# The single-configuration assumption in the multiplet sum for Si 3p²

**At the Hamiltonian: what is held fixed.** Four electrons occupy 3s and 3p orbitals outside a frozen, closed, spherical core. The Hamiltonian is nonrelativistic and spin-free, so it conserves $L$, $S$ and parity. The orbitals are fixed and orthonormal, and 3s and 3p share one real radial function $P(r)$ with $\int P^2dr=1$. Their one-electron energies $h_s$ and $h_p$ include the kinetic energy and the interaction with nucleus and core. The repulsion among the four electrons is set by

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint P^2(r_1)P^2(r_2)\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2 ,$$

where $r_<$ and $r_>$ are the smaller and the larger radius. Write $F_0=F^0$, $F_2=F^2/25$ and $G=F^1/3$; the last is the 3s–3p exchange integral. These premises stay in force throughout. The assumption to be dropped is a further one: that each term is built from the configuration $3s^23p^2$ alone.

**At the diagonal sums: the result to be corrected.** For p orbitals labelled by $m$, the multipole expansion gives the Coulomb and exchange integrals

$$J_{11}=J_{1,-1}=F_0+F_2,\qquad J_{10}=F_0-2F_2,\qquad J_{00}=F_0+4F_2,$$

$$K_{10}=3F_2,\qquad K_{1,-1}=6F_2,$$

which are unchanged when both $m$ reverse sign. A pair of electrons contributes $J$ for opposite spins and $J-K$ for parallel spins. The s pair has repulsion $F_0$ and interacts with each p electron through $2F_0-G$. All $3s^23p^2$ determinants therefore share the constant

$$C=2h_s+2h_p+5F_0-2G,$$

which is taken as the zero of energy.

For two singly occupied orbitals $a$ and $b$, the determinants $a{\uparrow}b{\downarrow}$ and $a{\downarrow}b{\uparrow}$ both have energy $J_{ab}$. They span a singlet and one component of a triplet, whose energy $E_T=J_{ab}-K_{ab}$ is that of $a{\uparrow}b{\uparrow}$. The trace gives

$$E_S=2E(a{\uparrow}b{\downarrow})-E_T,\qquad E_S-E_T=2K_{ab}.$$

With $a=1$ and $b=0$ this is the block $M_L=1$, $M_S=0$, which holds $^3P$ and $^1D$. The block $M_L=M_S=0$ holds $^3P$, $^1D$ and $^1S$ once each and has trace $2J_{1,-1}+J_{00}=3F_0+6F_2$. Hence

$$E_0({}^3P)=F_0-5F_2,\qquad E_0({}^1D)=F_0+F_2,\qquad E_0({}^1S)=F_0+10F_2,$$

and the interval ratio

$$\rho=\frac{E({}^1S)-E({}^1D)}{E({}^1D)-E({}^3P)}$$

takes the value $9F_2/6F_2=3/2$.

**At the trace: where the assumption enters.** The trace of a block is the sum of that block's eigenvalues. Calling these eigenvalues term energies treats the block as uncoupled from all other determinants with the same $M_L$, $M_S$ and parity.

Four electrons in 3s and 3p can also form $3s3p^3$ and $3p^4$. The first has odd parity and cannot mix with $3s^23p^2$. The second has even parity, and its two holes give $^3P$, $^1D$ and $^1S$ once each. Dropping the assumption within this orbital space thus leaves one $2\times2$ problem per term. This mixing of configurations within the valence shell is what static correlation means here. Each problem needs a gap and a coupling.

**At the gap: one value for all three terms.** By the integrals above, any p spin orbital interacts with the other five of a full p shell through

$$U=5F_0-10F_2 .$$

The full shell has repulsion $6U/2=3U$. Removing two electrons subtracts $2U$, which counts their mutual repulsion twice, so that pair energy has to be added back once. A $p^4$ determinant therefore has repulsion $U$ plus the pair energy of its two holes.

The diagonal sums for $p^4$ then repeat those for $p^2$ with a common shift. Each $3p^4$ term lies above its $3s^23p^2$ partner by

$$\Delta=4h_p+U-C=2(h_p-h_s)+2G-10F_2 .$$

We take $\Delta>0$. Since the gap is common, any change in $\rho$ has to come from the couplings.

**At the coupling: why the singlet S state gets a factor of two.** Use real orbitals $s,x,y,z$ and the pair creators $A_i^\dagger=c_{i\uparrow}^\dagger c_{i\downarrow}^\dagger$. These commute with one another, and $(A_i^\dagger)^2=0$. The repulsion integral that moves both s electrons into p orbitals $i$ and $j$ is $G\delta_{ij}$. The part of the Hamiltonian leading from $3s^23p^2$ to $3p^4$ is therefore

$$V=G\,(A_x^\dagger+A_y^\dagger+A_z^\dagger)\,A_s .$$

An antisymmetric product of two p orbitals has $L=1$, a symmetric traceless product has $L=2$, and the scalar product has $L=0$. With $|0\rangle$ the core, apply $V$ to one normalised state of each kind:

$$^3P:\quad V\,A_s^\dagger c_{x\uparrow}^\dagger c_{y\uparrow}^\dagger|0\rangle=G\,A_z^\dagger c_{x\uparrow}^\dagger c_{y\uparrow}^\dagger|0\rangle ,$$

$$^1D:\quad V\,A_s^\dagger\frac{A_x^\dagger-A_y^\dagger}{\sqrt2}|0\rangle=G\,A_z^\dagger\frac{A_x^\dagger-A_y^\dagger}{\sqrt2}|0\rangle ,$$

$$^1S:\quad V\,A_s^\dagger\frac{A_x^\dagger+A_y^\dagger+A_z^\dagger}{\sqrt3}|0\rangle=2G\,\frac{A_x^\dagger A_y^\dagger+A_y^\dagger A_z^\dagger+A_z^\dagger A_x^\dagger}{\sqrt3}|0\rangle .$$

In $^3P$ the Pauli principle blocks $x$ and $y$. In $^1D$ the two routes to $x^2y^2$ cancel. In $^1S$ each final determinant is reached by two routes that add. The states on the right are normalised apart from the prefactors, so the couplings are $v=G$, $G$ and $2G$.

**At the ratio: the first correction.** Each term has the matrix

$$\begin{pmatrix}E_0&v\\ v&E_0+\Delta\end{pmatrix},$$

whose lower eigenvalue is $E=E_0-\delta(v)$, with

$$\delta(v)=\sqrt{\frac{\Delta^2}{4}+v^2}-\frac{\Delta}{2}=\frac{v^2}{\Delta}-\frac{v^4}{\Delta^3}+\dots$$

The series converges for $2v<\Delta$, and thus for all three terms when $4G<\Delta$. The terms $^3P$ and $^1D$ fall by the same amount, and $^1S$ falls further:

$$E({}^1D)-E({}^3P)=6F_2,\qquad E({}^1S)-E({}^1D)=9F_2-\left[\delta(2G)-\delta(G)\right].$$

Dividing and expanding gives

$$\boxed{\rho=\frac32-\frac{G^2}{2F_2\Delta}\left(1-\frac{5G^2}{\Delta^2}+\dots\right)}$$

The first correction is $-G^2/(2F_2\Delta)$. It also supplies a bound. For $v>0$ the slope obeys $0<\delta'(v)<2v/\Delta$, and integration from $G$ to $2G$ gives $0<\delta(2G)-\delta(G)<3G^2/\Delta$. Hence, for any positive gap,

$$\frac32-\frac{G^2}{2F_2\Delta}<\rho<\frac32 .$$

**At the singlet formula: what survives.** The splitting $E_S-E_T=2K_{10}$ between $^1D$ and $^3P$ is unchanged, because the two shifts are equal. The sum rule does change:

$$E_S+E_T=2E(1{\uparrow}0{\downarrow})-2\delta(G).$$

Inserting the corrected triplet energy and the single-determinant energy into $2E(a{\uparrow}b{\downarrow})-E_T$ therefore puts the singlet too high by $2\delta(G)$.

**At silicon: the size in a model atom.** Take $P(r)\propto r^3e^{-\zeta r}$, with the assumed exponent $\zeta a_0$ = 1.3 ($a_0$ is the Bohr radius) and an assumed separation $h_p-h_s$ = 6 eV. Substituting $r_<=t\,r_>$ and integrating over $r_>$ gives

$$F^k=\frac{e^2\zeta}{4\pi\varepsilon_0}\,4\binom{12}{6}\int_0^1\frac{t^{6+k}}{(1+t)^{13}}\,dt .$$

Then $F_2$ = 0.193 eV, $G$ = 2.13 eV and $\Delta$ = 14.3 eV, which satisfies $4G<\Delta$. The shifts are $\delta(G)$ = 0.311 eV and $\delta(2G)$ = 1.17 eV.

| Treatment | $^1D-{}^3P$ (eV) | $^1S-{}^1D$ (eV) | $\rho$ |
|---|---|---|---|
| Single configuration | 1.16 | 1.74 | 3/2 |
| With the first correction | 1.16 | 0.783 | 0.677 |
| $2\times2$ problems diagonalised | 1.16 | 0.872 | 0.754 |

The first correction lowers $\rho$ by 0.823, against 0.746 from the diagonalisation. With assumed separations of 4 eV and 8 eV instead, the diagonalisation gives $\rho$ = 0.540 and 0.896. These values belong to the model, which has fixed orbitals, no 3d or higher orbitals, no core excitation and no spin–orbit coupling. They measure the effect of $3p^4$ under those premises and do not give the interval ratio of the real atom.

The interval ratio $\rho$ of the model is plotted against the separation $h_p-h_s$, with $F_2$ = 0.193 eV and $G$ = 2.13 eV held fixed. The diagonalised result lies between the bounds $3/2-G^2/(2F_2\Delta)$ and $3/2$, and it is still well below $3/2$ at the largest separation shown. The first correction follows it closely at large separations but lowers $\rho$ too much at small ones, where the series ceases to converge below $h_p-h_s$ = 3.1 eV, the point at which $\Delta=4G$.

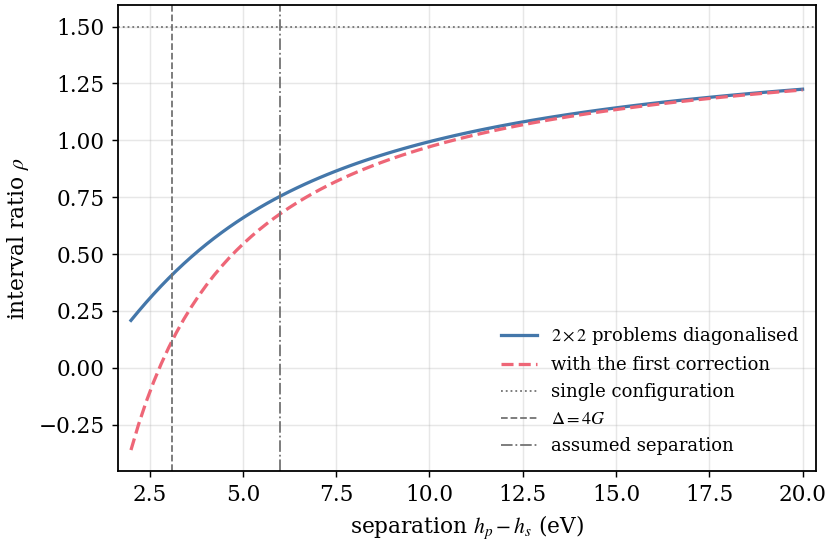

**At the weights: a small admixture moves the ratio far.** By the Hellmann–Feynman theorem, the weight of $3p^4$ in the lower state is

$$w=-\frac{\partial\delta}{\partial\Delta}=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4v^2}}\right).$$

In the model this is 2.1% for $^3P$ and $^1D$, and 7.0% for $^1S$, while $\rho$ falls by 50%. The two sizes are set by different ratios. To leading order the weights are $(v/\Delta)^2$, with $G/\Delta$ = 0.149. The first correction to $\rho$ has magnitude $\tfrac12(G/\Delta)(G/F_2)$, and $G/F_2$ = 11.1, independent of $\zeta$. A $3s^23p^2$ weight close to one in all three terms requires $2G\ll\Delta$, whereas a ratio near 3/2 requires, in addition, $G^2/\Delta\ll3F_2$.